A bar pulled along a cube axis gives Poisson's ratio $\nu$ from its change in width. A coherent (001) film gives $k=-\varepsilon_\perp/\varepsilon_\parallel$ from lattice spacings, where the normal strain $\varepsilon_\perp$ and in-plane strain $\varepsilon_\parallel$ are both referred to the relaxed film. In linear elasticity each quantity determines the other, and the series that links them has a remainder simple enough to check with a ruler.

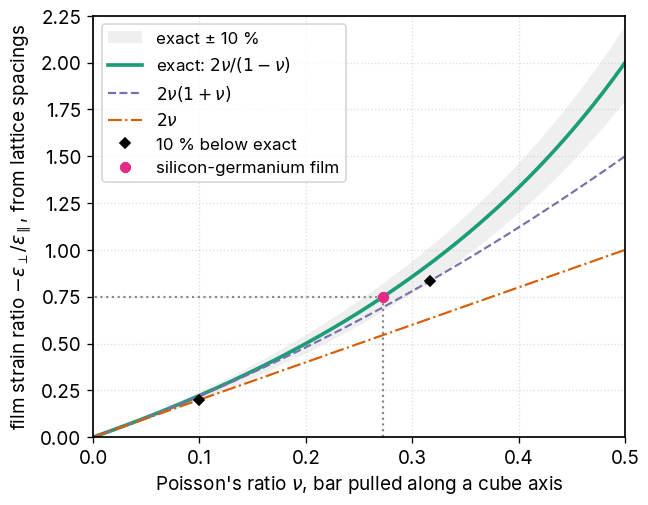

**Claim.** Let $k_n=2\nu(1+\nu+\dots+\nu^{n-1})$. Then $k_n$ falls short of $k$ by exactly the fraction $\nu^n$.

**Proof.** The film carries equal stresses $\sigma$ along its two in-plane cube axes and none along its normal. With $E$ the Young's modulus of the bar, superposing the two loads gives

$$E\varepsilon_\parallel=\sigma-\nu\sigma,\qquad E\varepsilon_\perp=-2\nu\sigma .$$

Write the first equation as $\sigma=E\varepsilon_\parallel+\nu\sigma$: each axis needs its own bar stress, plus enough to offset the Poisson strain caused by the other. Iterating from $\sigma=0$ gives, after $n$ steps,

$$\sigma_n=E\varepsilon_\parallel(1+\nu+\dots+\nu^{n-1})=(1-\nu^n)\,\sigma .$$

The second equation is linear in $\sigma$, so $k_n=(1-\nu^n)k$, with $k=2\nu/(1-\nu)$. $\square$

**Test.** For $n=1$, the fractional drop from the teal curve to the orange line must equal the abscissa itself. Take the vertical through the magenta point. Teal stands at 0.75 and orange at about 0.55, so the drop is $0.20/0.75\approx0.27$. The foot of the dotted line shows whether this is right.

For $n=2$, the drop to the dashed curve must be the square of the abscissa. The black diamonds mark where each approximation leaves the 10 % band, so the abscissa of the right-hand diamond, squared, must return that of the left-hand one. Read both and compare. One more term, not drawn, would move the exit only to $\nu=0.1^{1/3}\approx0.46$.

**Consequence for measurement.** Inverting the exact relation gives $\nu=k/(2+k)$. Diffraction can therefore supply the Poisson's ratio of a bar that was never pulled, from three lattice parameters: the in-plane and normal ones of the coherent film, and that of a fully relaxed layer of the same alloy. Neglecting the coupling between the axes means going across from the magenta point to the orange line, which it meets at $\nu\approx0.375$. That value is too large by the factor $1/(1-\nu)$, with the true $\nu$ in the denominator.

The magenta point was calculated from rough elastic constants for silicon-germanium with about 20 % germanium, $C_{11}=160$ and $C_{12}=60$ GPa. It therefore tests the algebra; a test of the material would need $k$ and $\nu$ measured separately.